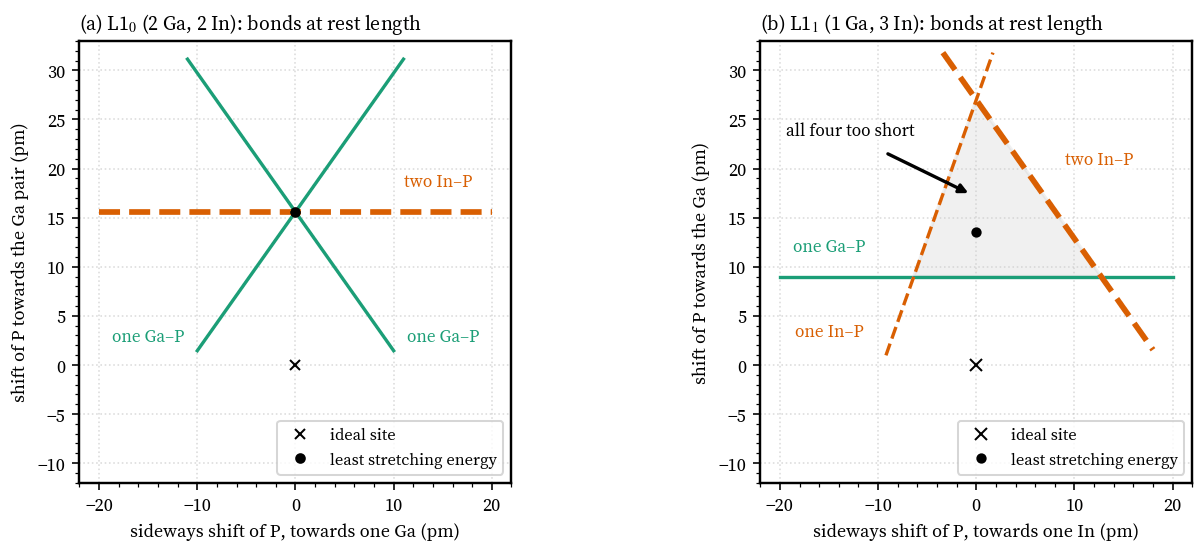

**Nomvula:** The misfit left in (b) is a matter of stiffness. The black dot is where equal springs balance. With the right ratio of Ga–P to In–P stiffness, P would find a place where every bond is at rest.

**Tolga:** I think the figure rules that out for any ratio. These are P shifts in a fixed cation lattice built for the mean bond length, and each line marks where a bond reaches its rest length. Stiffness doesn't move the lines.

**Nomvula:** But a softer Ga–P bond would let the dot climb.

**Tolga:** Towards the top corner of the grey triangle, yes. All three In–P bonds are at rest there. Now drop straight down to the green line. What does that distance tell you?

**Nomvula:** How much too short Ga–P has become: about 18 pm. So the whole shortfall sits in one bond.

**Tolga:** And at the dot?

**Nomvula:** Its height above the green line is a quarter of that. So the four bonds share the same 18 pm equally. All right, stiffness only distributes it. But why is the total fixed?

**Tolga:** The four tetrahedral unit vectors sum to zero, so to first order no shift of P, even out of this plane, changes the summed bond length. In (a), two bonds start too long and two equally too short. The sum is already right, and the lines can share a point. In (b), one long bond faces three short ones.

**Nomvula:** Then expand the crystal.

**Tolga:** L1₁ also has P atoms with three Ga and one In, as many as of this kind. Their bonds end up too long by the same amount, so expansion hurts them.

**Nomvula:** That leaves the cations.

**Tolga:** They could remove the misfit to first order, but bond-angle stiffness holds them back. With everything relaxed in a Keating model, stretching still costs 31 meV per cation in L1₁, against 9 in L1₀.